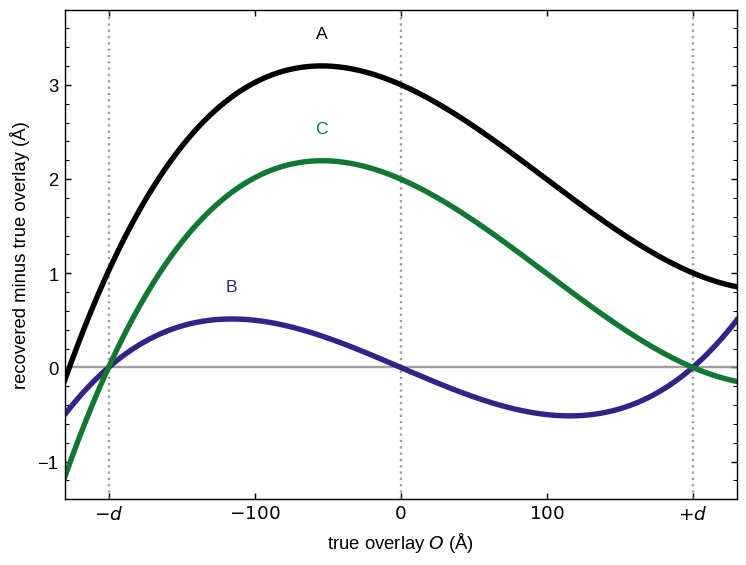

**Exercise.** Two pads measure the overlay $O$ between stacked gratings. Their programmed shifts are $\pm d$, with $d=200$ Å, and their diffraction asymmetries $S_\pm$ give

$$O_{\rm rec}=d\,\frac{S_++S_-}{S_+-S_-}.$$

The model response $r(s)$ to displacement $s$ is odd and slightly cubic, with slope $K=-4.66\times10^{-5}$ Å⁻¹ at $s=0$. Defects are added cumulatively:

1. None: $S_\pm=r(O\pm d)$. Which curve is this?
2. Sensitivities are multiplied by $1\pm\varepsilon$. Identify the curve and find $\varepsilon$.
3. Both signals gain an offset $S_0$. Find $S_0$ from the remaining curve alone.

**Solution.**

1. At $O=0$, oddness makes the signals cancel in the sum, so the error is zero. Only B passes through zero there.

2. At $O=\pm d$ one pad is aligned and silent. The other pad's sensitivity cancels in the quotient, so mismatch adds no error: this is C. At $O=0$, $S_\pm=\pm(1\pm\varepsilon)r(d)$, hence $O_{\rm rec}=\varepsilon d$. The central dotted line gives 2 Å, so $\varepsilon=2/200=0.01$.

3. Read A at $\pm d$, where curvature and mismatch alone give no error. The offset adds $2S_0$ to the sum and leaves the difference, about $2Kd$, unchanged. The error is therefore about $S_0/K$. Reading 1 Å gives $S_0\approx-4.7\times10^{-5}$, in units of incident power.